# Alignment marks: how depth and duty cycle set the signal strength

## Question

A reflecting alignment mark consists of parallel rectangular grooves with period $P$, depth $d$ and groove width $DP$. It lies under a transparent medium of refractive index $m$ and is lit at normal incidence with light of vacuum wavelength $\lambda$. Its coating has reflectance $R$.

1. Derive the fraction $\eta_n$ of the incident power that is diffracted into order $n\neq 0$.
2. Find the depths and duty cycles that make $\eta_n$ greatest and those that make it vanish.
3. Show that $\eta_n$ is the modulation amplitude of a sensor that interferes the orders $+n$ and $-n$.
4. Evaluate the result for a model of an aluminium-coated mark, 200 nm deep, read in vacuum at 850 nm. The model has an assumed reflectance of 0.85, an assumed duty cycle of 0.4 and an assumed period of 16000 nm.

## Premises and conventions

**Geometry.** The mark is periodic along $x$, uniform along $y$ and unlimited in extent. The lands lie in the plane $z=0$ and the groove floors in the plane $z=-d$. The duty cycle $D$ is the groove fraction of the period, with $0<D<1$. One groove is centred at $x=x_0$, so $x_0$ is the position of the mark.

**Medium.** The space above the lands and inside the grooves is filled with one lossless medium of real index $m$. The wavenumber in it is $K=2\pi m/\lambda$.

**Coating.** Lands and groove floors have the same complex amplitude reflection coefficient $r_0=\sqrt{R}\,e^{i\rho}$. The depth $d$ is measured between the coated surfaces.

**Light.** The field is a scalar with time factor $e^{-i\omega t}$. The incident wave has unit amplitude and travels towards negative $z$, so it is $e^{-iKz}$.

**Thin mark.** Each point of the mark returns light as a flat mirror at the local height would. Diffraction inside the groove and the effect of the walls are left out.

**Small angles.** The orders considered leave close to the normal, and the cosine of their angle is replaced by 1.

**Efficiency.** $\eta_n$ is the power carried away from the mark in order $n$, divided by the incident power, both taken through a plane parallel to the mark.

## Solution

### Step 1. Phase delay of the groove

On a land, the reflected wave is $r_0e^{iKz}$, since its ratio to the incident wave must be $r_0$ at $z=0$.

On a groove floor the same ratio must hold at $z=-d$. Write the reflected wave as $A\,e^{iKz}$. The condition is

$$A\,e^{-iKd}=r_0\,e^{iKd},\qquad\text{so}\qquad A=r_0\,e^{2iKd}.$$

Referred to the plane $z=0$, light from the groove therefore carries the additional phase

$$\varphi=2Kd=\frac{4\pi m d}{\lambda}.$$

This is the phase of the round trip $2d$ in the medium. The coating phase $\rho$ is common to both surfaces and does not enter $\varphi$.

Let $g(x)=1$ in the grooves and $g(x)=0$ on the lands. The reflected field in the plane $z=0$ is then

$$r(x)=r_0\left[1+\left(e^{i\varphi}-1\right)g(x)\right].$$

The bracket equals 1 on a land and $e^{i\varphi}$ in a groove, as required.

### Step 2. Power carried by one order

Because $r(x)$ has period $P$, it has the Fourier series

$$r(x)=\sum_{n=-\infty}^{\infty}c_n\,e^{2\pi i n x/P},\qquad c_n=\frac1P\int_{\text{one period}}r(x)\,e^{-2\pi i n x/P}\,dx .$$

Each term continues above the mark as a plane wave that satisfies the wave equation:

$$U(x,z)=\sum_n c_n\,e^{i(2\pi n x/P+\kappa_n z)},\qquad \kappa_n=\sqrt{K^2-(2\pi n/P)^2}.$$

For a propagating order, $|n|\lambda<mP$, and its angle $\theta_n$ to the normal follows from the ratio of the transverse wavenumber to $K$:

$$\sin\theta_n=\frac{2\pi n/P}{K}=\frac{n\lambda}{mP},\qquad \kappa_n=K\cos\theta_n .$$

The power flow of a scalar wave along $z$ is proportional to $\operatorname{Im}(U^*\,\partial U/\partial z)$. In this product, two different orders $n$ and $n'$ give a term with the factor $e^{2\pi i(n-n')x/P}$, whose average over a period is zero. The average flow is thus a sum of separate contributions, and a propagating order contributes $\kappa_n|c_n|^2$. The incident wave of unit amplitude has a flow of magnitude $K$. Division gives

$$\eta_n=|c_n|^2\cos\theta_n\;\longrightarrow\;|c_n|^2 ,$$

where the arrow applies the small-angle premise.

### Step 3. Fourier coefficient of the rectangular groove

Take $n\neq0$. The constant term in $r(x)$ contributes nothing, because $e^{-2\pi i n x/P}$ integrates to zero over a full period. What remains is the groove:

$$c_n=r_0\left(e^{i\varphi}-1\right)g_n,\qquad g_n=\frac1P\int_{x_0-DP/2}^{x_0+DP/2}e^{-2\pi i n x/P}\,dx .$$

Substitute $x=x_0+u$ and take out the factor that depends on $x_0$:

$$g_n=\frac{e^{-2\pi i n x_0/P}}{P}\int_{-DP/2}^{DP/2}e^{-2\pi i n u/P}\,du .$$

The imaginary part of the integrand is odd in $u$ and integrates to zero. The cosine part gives

$$\int_{-DP/2}^{DP/2}\cos\frac{2\pi n u}{P}\,du=\frac{P}{\pi n}\sin(\pi n D).$$

Hence

$$g_n=e^{-2\pi i n x_0/P}\,\frac{\sin(\pi n D)}{\pi n}.$$

A displacement of the mark changes the phase of $c_n$ and leaves its magnitude unchanged.

### Step 4. The efficiency law

The squared magnitude of the depth factor is

$$\left|e^{i\varphi}-1\right|^2=(\cos\varphi-1)^2+\sin^2\varphi=2-2\cos\varphi=4\sin^2\frac{\varphi}{2}.$$

With $|r_0|^2=R$ and $\varphi/2=2\pi m d/\lambda$, the product of the three squared magnitudes is

$$\boxed{\;\eta_n=R\left[\frac{2\sin(\pi n D)}{\pi n}\right]^2\sin^2\!\left(\frac{2\pi m d}{\lambda}\right),\qquad n\neq0\;}$$

Both the bracket squared and the depth factor are unchanged when $n$ is replaced by $-n$, so $\eta_{-n}=\eta_n$. Replacing $D$ by $1-D$ also leaves the law unchanged, since $\sin(\pi n-\pi nD)=\pm\sin(\pi nD)$. The result therefore holds equally if $D$ denotes the land fraction.

### Step 5. Check with the zeroth order

For $n=0$ the constant term does contribute, and $g_0=D$. Therefore

$$|c_0|^2=R\left|1-D+De^{i\varphi}\right|^2=R\left[(1-D)^2+D^2+2D(1-D)\cos\varphi\right].$$

Insert $\cos\varphi=1-2\sin^2(\varphi/2)$ and use $(1-D)^2+D^2+2D(1-D)=1$:

$$\eta_0=R\left[1-4D(1-D)\sin^2\frac{\varphi}{2}\right].$$

Parseval's theorem for the square-integrable function $g$ states that $\sum_n|g_n|^2$ equals the period average of $|g|^2$, which is $D$. Removing the term $|g_0|^2=D^2$ leaves

$$\sum_{n\neq0}|c_n|^2=4R\,D(1-D)\sin^2\frac{\varphi}{2}.$$

Added to $|c_0|^2$, this gives $R$. The sum of all squared coefficients thus equals the reflectance of the coating at every depth and duty cycle: the groove redistributes the reflected light between the zeroth coefficient and the others.

### Step 6. Best depth and blind depth

Let $S(d)=\sin^2(2\pi m d/\lambda)$, and choose $D$ so that $\sin(\pi nD)\neq0$. All dependence of $\eta_n$ on depth is in $S$. Its derivative is

$$\frac{dS}{dd}=\frac{2\pi m}{\lambda}\sin\frac{4\pi m d}{\lambda}.$$

Between $d=0$ and $d=\lambda/(2m)$ this is positive up to $d=\lambda/(4m)$ and negative beyond it. The first maximum and the first zero at non-zero depth are therefore

$$d_{\max}=\frac{\lambda}{4m},\quad S=1;\qquad\qquad d_{\text{blind}}=\frac{\lambda}{2m},\quad S=0 .$$

Since $S$ repeats when $d$ grows by $\lambda/(2m)$, the full sets are

$$d=(2j+1)\frac{\lambda}{4m}\ \text{(maxima)},\qquad d=j\,\frac{\lambda}{2m}\ \text{(zeros)},\qquad j=0,1,2,\dots$$

At the first maximum the round trip in the groove is half a wavelength in the medium, and light from land and groove is in antiphase. At the first blind depth the round trip is one full wavelength. The reflected field is then $r(x)=r_0$ everywhere, as for a flat mirror.

**Depth tolerance.** Write $d=(1+\varepsilon)\,\lambda/(4m)$, where $\varepsilon$ is the relative depth error. Then

$$S=\sin^2\!\left[\frac{\pi}{2}(1+\varepsilon)\right]=\cos^2\frac{\pi\varepsilon}{2},\qquad 1-S=\sin^2\frac{\pi\varepsilon}{2}.$$

If a relative signal loss of at most $t$ is allowed, with $0<t<1$, the condition for $|\varepsilon|\le1$ is $\sin(\pi|\varepsilon|/2)\le\sqrt t$. The arcsine increases with its argument, so

$$|\varepsilon|\le\frac{2}{\pi}\arcsin\sqrt t .$$

### Step 7. Best duty cycle

At fixed depth and for positive $n$, the dependence on $D$ is the factor $\sin^2(\pi nD)$. It equals 1 when $nD$ is half an odd integer and 0 when $nD$ is an integer:

$$D=\frac{2j+1}{2n}\ \text{for }j=0,\dots,n-1\ \text{(maxima)},\qquad D=\frac{j}{n}\ \text{for }j=1,\dots,n-1\ \text{(zeros)}.$$

For $n=1$ there is one maximum, at $D=1/2$, and no zero inside $0<D<1$. At $D=1/2$ every odd order is at its duty-cycle maximum and every non-zero even order vanishes.

With depth and duty cycle both at a maximum, the law becomes

$$\eta_{n,\max}=\frac{4R}{\pi^2n^2}.$$

This bound falls as the inverse square of the order number.

### Step 8. From diffraction efficiency to alignment signal

Let a lossless combiner superpose the orders $+n$ and $-n$ in one output with equal weights $1/\sqrt2$ and a fixed relative phase $\psi$. The optics before it are taken as lossless. The output amplitude is

$$a=\frac{c_n+e^{i\psi}c_{-n}}{\sqrt2}.$$

By Step 3, $c_{\pm n}=C\,e^{\mp2\pi i n x_0/P}$ with one common factor $C$ and $|C|^2=\eta_n$. Consequently

$$|a|^2=\frac{\eta_n}{2}\left|e^{-2\pi i n x_0/P}+e^{i\psi}e^{2\pi i n x_0/P}\right|^2=\eta_n\left[1+\cos\!\left(\frac{4\pi n x_0}{P}+\psi\right)\right].$$

Relative to the incident power, the detected signal oscillates about the mean $\eta_n$ with amplitude $\eta_n$. Its period in the mark position is $P/(2|n|)$. The boxed law is thus the law of alignment signal strength: depth and duty cycle set the amplitude of the oscillation, while the mark position sets its phase.

### Step 9. Numerical illustration

The mark is 200 nm deep, the wavelength is 850 nm, and $m=1$ in vacuum. The assumed values are $R=$ 0.85, $D=$ 0.4 and $P=$ 16000 nm. The efficiencies below are results of this model.

**Depth factor.** The strongest signal belongs to the depth $\lambda/(4m)=$ 212.5 nm and the first blind depth is $\lambda/(2m)=$ 425.0 nm. The mark is slightly shallower than the best depth, with $\varepsilon=$ −0.0588. Its depth factor is

$S=\sin^2(2\pi m d/\lambda)=$ 0.9915.

For an allowed loss of $t=$ 0.05, the tolerance formula gives depths from 182.0 nm to 243.0 nm. The depth of 200 nm lies inside this window.

The first-order efficiency $\eta_1$ is plotted against the groove depth $d$ for the duty cycles $D=$ 0.5, 0.4 and 0.2, with $R=$ 0.85, $\lambda=$ 850 nm and $m=1$ held fixed. All three curves peak at $d=\lambda/(4m)$ and vanish at $d=\lambda/(2m)$. The duty cycle changes only their height, which differs little between $D=$ 0.4 and the best value, $D=1/2$.

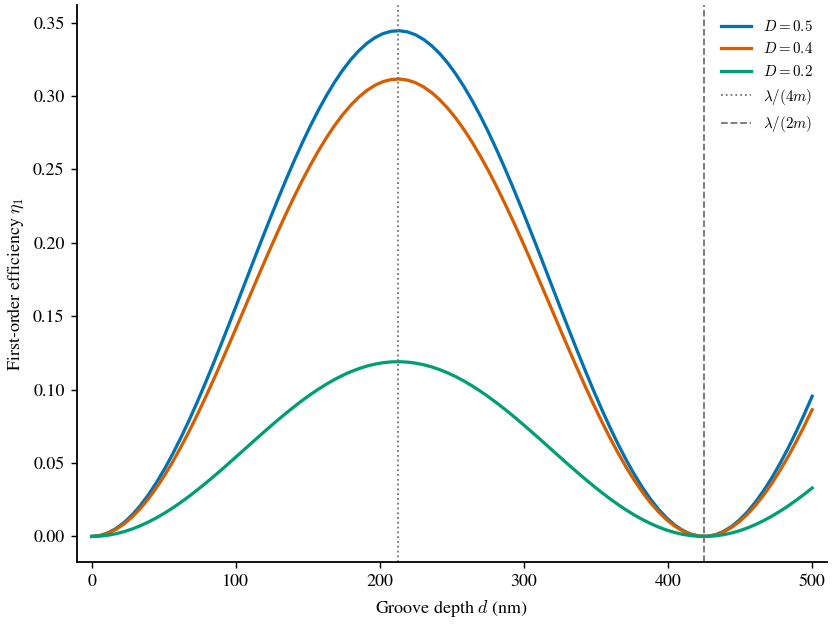

**Efficiencies.** The boxed law gives the values in the third column. The second column contains $\cos\theta_n$ from $\sin\theta_n=n\lambda/(mP)$.

| Order $n$ | $\cos\theta_n$ | $\eta_n$ |
|---|---|---|
| 1 | 0.9986 | 0.309 |
| 2 | 0.9943 | 0.0295 |
| 3 | 0.9872 | 0.0131 |

Retaining the factor $\cos\theta_n$ of Step 2 would lower the third-order value by 1.3 % and the first-order value by 0.14 %. The zeroth order retains $\eta_0=$ 0.0409.

**Signal.** A sensor that combines the orders $+1$ and $-1$ as in Step 8 receives a signal with mean and amplitude $\eta_1=$ 0.309 of the incident power. The signal repeats each time the mark moves by $P/2=$ 8000 nm.

**Answer:** the model mark sends 30.9 % of the incident power into each first order, which is 99.1 % of what the same mark would give at the best depth.